# Exchange splitting and charge admixture near the (1,1)–(0,2) transition

## Setting up the two singlets

**Student:** I have a silicon MOS double dot with a large tunnel coupling, tuned close to the charge transition. I want the exchange splitting $J$ and the share of (0,2) charge in the qubit's singlet. Where do I start?

**Lecturer:** With two singlet states. In $|S_{11}\rangle$ each dot holds one electron. In $|S_{02}\rangle$ both electrons sit in the lowest orbital of the right dot. Let the detuning $\varepsilon$ be the energy of $|S_{11}\rangle$ minus that of $|S_{02}\rangle$ before tunnelling is included, so positive $\varepsilon$ favours (0,2). Put the energy zero at $|S_{11}\rangle$. In the order $|S_{11}\rangle,|S_{02}\rangle$,

$$H=\begin{pmatrix}0&t\\ t&-\varepsilon\end{pmatrix},\qquad t>0 .$$

A phase factor absorbed into $|S_{02}\rangle$ makes the matrix element $t$ real and positive.

**Student:** And the triplet?

**Lecturer:** Take the (1,1) triplet $|T_0\rangle$ at energy zero, uncoupled from everything else. This means equal Zeeman splittings in the two dots, no direct exchange inside (1,1), and a (0,2) triplet too high to matter. These are premises, and we return to the last one. Define

$$J=E_T-E_S=-E_S,$$

where $E_S$ is the lower singlet energy. The claim is

$$J=\frac{\varepsilon}{2}+\sqrt{\frac{\varepsilon^2}{4}+t^2},\qquad w=\frac{dJ}{d\varepsilon}=\frac{J^2}{J^2+t^2},$$

where $w$ is the probability of finding (0,2) in the lower singlet. The mean electron number in the right dot is then $1+w$.

**Student:** Is your $t$ the amplitude for one electron to hop?

**Lecturer:** No, there is a factor $\sqrt2$. Let one electron hop with amplitude $t_c$:

$$H_t=t_c\sum_\sigma\left(c^\dagger_{R\sigma}c_{L\sigma}+c^\dagger_{L\sigma}c_{R\sigma}\right).$$

The singlets are

$$|S_{11}\rangle=\frac{1}{\sqrt2}\left(c^\dagger_{L\uparrow}c^\dagger_{R\downarrow}-c^\dagger_{L\downarrow}c^\dagger_{R\uparrow}\right)|0\rangle,\qquad |S_{02}\rangle=c^\dagger_{R\uparrow}c^\dagger_{R\downarrow}|0\rangle .$$

Moving the left electron to the right turns the first term into $c^\dagger_{R\uparrow}c^\dagger_{R\downarrow}|0\rangle$. The second becomes $-c^\dagger_{R\downarrow}c^\dagger_{R\uparrow}|0\rangle$, which is the same state after one anticommutation. The two contributions add, so

$$t=\langle S_{02}|H_t|S_{11}\rangle=\frac{2t_c}{\sqrt2}=\sqrt2\,t_c .$$

For $|T_0\rangle$ the sign between the two terms is plus, the contributions cancel, and the matrix element vanishes. That is why the triplet stays at zero in this orbital space.

## First derivation: the eigenvalue equation

**Student:** Then diagonalise, please, without skipping to the answer.

**Lecturer:** Write the lower singlet as $a|S_{11}\rangle+b|S_{02}\rangle$, with energy $-J$. The two rows of the eigenvalue equation are

$$tb=-Ja,\qquad ta-\varepsilon b=-Jb .$$

The first row gives

$$b=-\frac{J}{t}\,a .$$

If $a$ were zero, $b$ would vanish too and there would be no state, so $a\neq0$. The second row reads $ta=(\varepsilon-J)b$. Inserting $b$ and dividing by $a$,

$$t^2=J(J-\varepsilon),\qquad\text{or}\qquad J^2-\varepsilon J-t^2=0 .$$

**Student:** A quadratic has two roots. Why do you take the plus sign?

**Lecturer:** The product of the roots is $-t^2<0$, so one is positive and one is negative. Since the energy is $-J$, the lower singlet belongs to the positive root:

$$J=\frac{\varepsilon}{2}+\sqrt{\frac{\varepsilon^2}{4}+t^2}.$$

The (0,2) weight follows from the amplitudes:

$$w=\frac{b^2}{a^2+b^2}=\frac{J^2/t^2}{1+J^2/t^2}=\frac{J^2}{J^2+t^2}.$$

**Student:** That is the weight. You still owe me the slope, and I don't see why a derivative of an energy should be a probability.

**Lecturer:** Differentiate the quadratic at fixed $t$:

$$2J\frac{dJ}{d\varepsilon}-J-\varepsilon\frac{dJ}{d\varepsilon}=0,\qquad \frac{dJ}{d\varepsilon}=\frac{J}{2J-\varepsilon}.$$

The denominator is $2\sqrt{\varepsilon^2/4+t^2}>0$, so the division is allowed. Multiply numerator and denominator by $J$ and use $J^2-\varepsilon J=t^2$:

$$\frac{dJ}{d\varepsilon}=\frac{J^2}{2J^2-\varepsilon J}=\frac{J^2}{J^2+t^2}=w .$$

So slope and weight agree, each computed separately.

**Student:** At $\varepsilon=0$ the two singlets are split by $2t$. Shouldn't $J$ be $2t$ there?

**Lecturer:** The singlets lie at $+t$ and $-t$, and the triplet lies at zero, halfway between them. The exchange splitting runs from the triplet to the lower singlet, so $J=t$. The weight is $t^2/(t^2+t^2)=1/2$.

## Second derivation: maximise over the charge

**Student:** The agreement of slope and weight still looks like an algebraic accident. Can you get it without solving an eigenvalue equation?

**Lecturer:** Yes, by making the charge itself the variable. Up to an overall phase, every normalised singlet in our space is

$$|\psi\rangle=\sqrt{1-p}\,|S_{11}\rangle+e^{i\varphi}\sqrt p\,|S_{02}\rangle,\qquad 0\le p\le1 .$$

Its mean energy is

$$\langle H\rangle=-\varepsilon p+2t\cos\varphi\sqrt{p(1-p)} .$$

For any $p$ this is lowest at $\varphi=\pi$. By the Rayleigh–Ritz principle, the minimum over all normalised states is the lower eigenvalue $E_S=-J$. Therefore

$$J(\varepsilon)=\max_{0\le p\le1}F(p;\varepsilon),\qquad F(p;\varepsilon)=\varepsilon p+2t\sqrt{p(1-p)} .$$

The first term rewards moving charge into (0,2) when $\varepsilon>0$. The second rewards a superposition.

**Student:** Now you set the derivative with respect to $p$ to zero and get a square-root mess.

**Lecturer:** An angle avoids it. Put $p=(1+\cos\theta)/2$ with $0\le\theta\le\pi$. Then $2\sqrt{p(1-p)}=\sin\theta$, and

$$F=\frac{\varepsilon}{2}+\frac{\varepsilon}{2}\cos\theta+t\sin\theta=\frac{\varepsilon}{2}+\rho\cos(\theta-\theta_0),$$

with

$$\rho=\sqrt{\frac{\varepsilon^2}{4}+t^2},\qquad \cos\theta_0=\frac{\varepsilon}{2\rho},\qquad \sin\theta_0=\frac{t}{\rho}.$$

Because $t>0$, the angle $\theta_0$ lies between 0 and $\pi$, inside the permitted range. The maximum is at $\theta=\theta_0$:

$$J=\frac{\varepsilon}{2}+\rho,\qquad w=\frac{1+\cos\theta_0}{2}=\frac12\left(1+\frac{\varepsilon}{\sqrt{\varepsilon^2+4t^2}}\right).$$

**Student:** And the slope?

**Lecturer:** Hold the charge at its best value $w(\varepsilon)$ and change the detuning to $\varepsilon'$. That charge need no longer be the best one, so

$$J(\varepsilon')\ge F\big(w(\varepsilon);\varepsilon'\big)=J(\varepsilon)+(\varepsilon'-\varepsilon)\,w(\varepsilon).$$

The equality holds because $F$ is linear in $\varepsilon$ at fixed $p$. Now divide by $\varepsilon'-\varepsilon$. For $\varepsilon'>\varepsilon$ the difference quotient is at least $w$; for $\varepsilon'<\varepsilon$ it is at most $w$. Since $\rho>0$, $J$ is differentiable, and both one-sided limits equal the derivative. Hence

$$\frac{dJ}{d\varepsilon}=w .$$

This is the reason you wanted. The detuning multiplies the (0,2) probability in the energy, and the readjustment of the state does not contribute at first order.

**Student:** Your $w$ now contains a cosine, not $J^2/(J^2+t^2)$.

**Lecturer:** Use $J=\rho(1+\cos\theta_0)$ and $t=\rho\sin\theta_0$:

$$J^2+t^2=\rho^2\left[(1+\cos\theta_0)^2+\sin^2\theta_0\right]=2\rho^2(1+\cos\theta_0).$$

Therefore

$$\frac{J^2}{J^2+t^2}=\frac{1+\cos\theta_0}{2}=w .$$

The second route has now reached the whole result without a secular equation or an eigenvector.

## Numbers for a model double dot

**Student:** I have been using $J=t^2/|\varepsilon|$ on the (1,1) side. Why should I give it up?

**Lecturer:** For $\varepsilon<0$ the quadratic can be rearranged as

$$J=\frac{t^2}{|\varepsilon|+J}<\frac{t^2}{|\varepsilon|} .$$

Your formula drops $J$ from the denominator and overestimates the splitting by the factor $1+J/|\varepsilon|$. It also overestimates the charge if you differentiate it, because

$$w=\frac{J^2}{J^2+t^2}<\frac{J^2}{t^2}<\frac{t^2}{\varepsilon^2}.$$

Take a model double dot with an assumed $t$ of 0.05 meV:

| $\varepsilon$ (meV) | $J$ (meV) | $w$ | $t^2/\lvert\varepsilon\rvert$ (meV) |
|---|---|---|---|
| −0.2 | 0.0118 | 0.0528 | 0.0125 |
| −0.1 | 0.0207 | 0.146 | 0.0250 |
| 0 | 0.0500 | 0.500 | undefined |
| +0.1 | 0.121 | 0.854 | not applicable |

In the second row your formula is too large by a factor of 1.21. Its derivative gives a charge weight of 0.250, against 0.146 from the two-state result.

The plot below shows your formula and the two-state $J$ against detuning on the (1,1) side, with $t$ held at 0.05 meV. The curves nearly coincide at large negative detuning and separate as $\varepsilon$ approaches zero, where your formula climbs much more steeply.

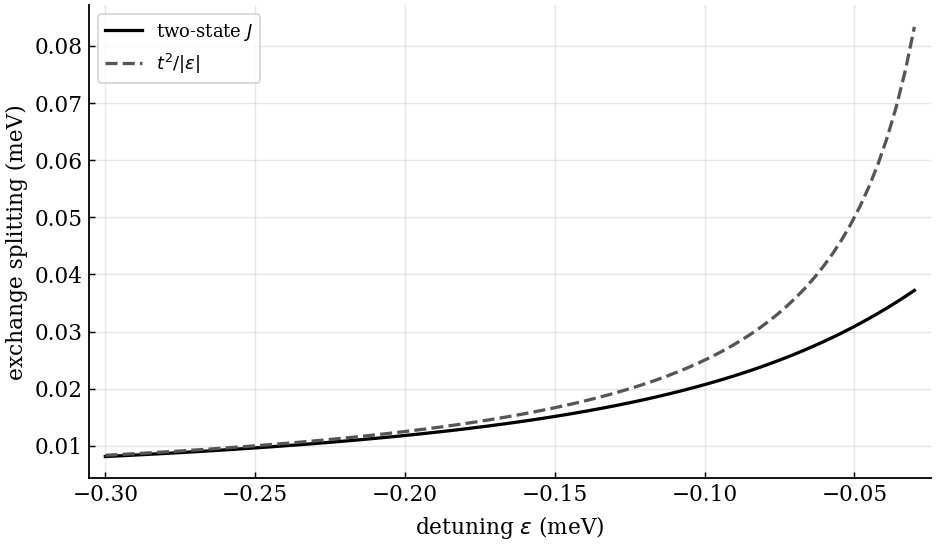

**Student:** Then a large $t$ is bad news. It mixes in more (0,2), and the splitting becomes more sensitive to detuning noise.

**Lecturer:** That depends on what you hold fixed. At fixed negative $\varepsilon$ you are right: the cosine form of $w$ rises towards $1/2$ as $t$ grows. At fixed $J$ the conclusion reverses, because $w=J^2/(J^2+t^2)$ falls as $t$ grows.

**Student:** How do I keep $J$ fixed?

**Lecturer:** Solve the quadratic for the detuning:

$$\varepsilon=J-\frac{t^2}{J}.$$

Suppose you want $J$ equal to 0.01 meV. With the tunnel coupling above, set $\varepsilon$ to −0.240 meV; the weight is 0.0385. With half that coupling, set $\varepsilon$ to −0.0525 meV; the weight is 0.138. A small detuning error $\delta\varepsilon$ shifts the splitting by $\delta J=w\,\delta\varepsilon$ to first order. At this $J$, the larger coupling therefore gives the smaller shift.

**Student:** Is there a compact measure of that?

**Lecturer:** Divide $J$ by its slope:

$$\frac{J}{dJ/d\varepsilon}=J+\frac{t^2}{J}=2J-\varepsilon=\sqrt{\varepsilon^2+4t^2}.$$

The right-hand side is the gap between the two singlets. The relative shift is thus $\delta J/J=\delta\varepsilon/\sqrt{\varepsilon^2+4t^2}$ to first order.

## What each route assumes

**Student:** Both routes begin with the same matrix. Are they really independent?

**Lecturer:** They are independent as methods, and they share the model. Neither can test the matrix itself. The shared premises are these:

- The singlet space contains $|S_{11}\rangle$ and $|S_{02}\rangle$ and no third state.
- These states are orthonormal, and $t$ is nonzero.
- The (1,1) triplet stays at energy zero and does not mix with the singlets.
- Detuning enters through the term $-\varepsilon$ on $|S_{02}\rangle$, and $t$ does not depend on it.

**Student:** And separately?

**Lecturer:** The first route assumes that the lower singlet is a stationary state and solves for its two amplitudes. It needs $t\neq0$ to divide by $t$, and the sign of the root to select the lower state. The negative root gives the upper singlet as well.

The second route assumes the Rayleigh–Ritz principle for a Hermitian $H$ and a trial family that covers the whole singlet space. Its slope argument also needs $F$ to be linear in $\varepsilon$ and $J$ to be differentiable. It yields the lower singlet alone.

**Student:** My gates move the barrier when I change the detuning. Suppose $t$ depends on $\varepsilon$.

**Lecturer:** The formulas for $J$ and for the weight still hold at each $\varepsilon$, with the local value of $t$. The slope acquires a second term. From the square root,

$$\frac{\partial J}{\partial t}=\frac{t}{\rho}=\sin\theta_0=2\sqrt{w(1-w)},$$

so that

$$\frac{dJ}{d\varepsilon}=w+2\sqrt{w(1-w)}\,\frac{dt}{d\varepsilon}.$$

The slope then equals the charge weight where the second term vanishes.

**Student:** One more objection. Two electrons in the right dot can form a triplet if one of them occupies the excited valley state. You put that state out of reach by decree.

**Lecturer:** Then let us bring it back. Place the (0,2) triplet at $-\varepsilon+\Delta$, couple it to the (1,1) triplet by a matrix element $t_T$, and leave the singlet block unchanged. Write

$$j(x,y)=\frac{x}{2}+\sqrt{\frac{x^2}{4}+y^2}.$$

The triplet block has the same form as the singlet block, with $\varepsilon$ replaced by $\varepsilon-\Delta$ and $t$ by $t_T$. Its lower energy is $-j(\varepsilon-\Delta,t_T)$, so the splitting between the lower triplet and the lower singlet is

$$J_{\rm full}=j(\varepsilon,t)-j(\varepsilon-\Delta,t_T).$$

**Student:** So the slope is no longer the singlet's charge?

**Lecturer:** It is the difference of two charges:

$$\frac{dJ_{\rm full}}{d\varepsilon}=w_S-w_T,$$

where $w_S$ and $w_T$ are the (0,2) weights of the lower singlet and the lower triplet. With an assumed $\Delta$ of 0.3 meV and an assumed $t_T$ of 0.02 meV, the model at $\varepsilon=0$ gives $J_{\rm full}$ equal to 0.04867 meV instead of 0.05000 meV. The triplet weight is 0.00439, and the slope is 0.4956 instead of 0.5000. The original statement $dJ/d\varepsilon=w$ is the case $w_T=0$, in which the triplet carries no (0,2) charge.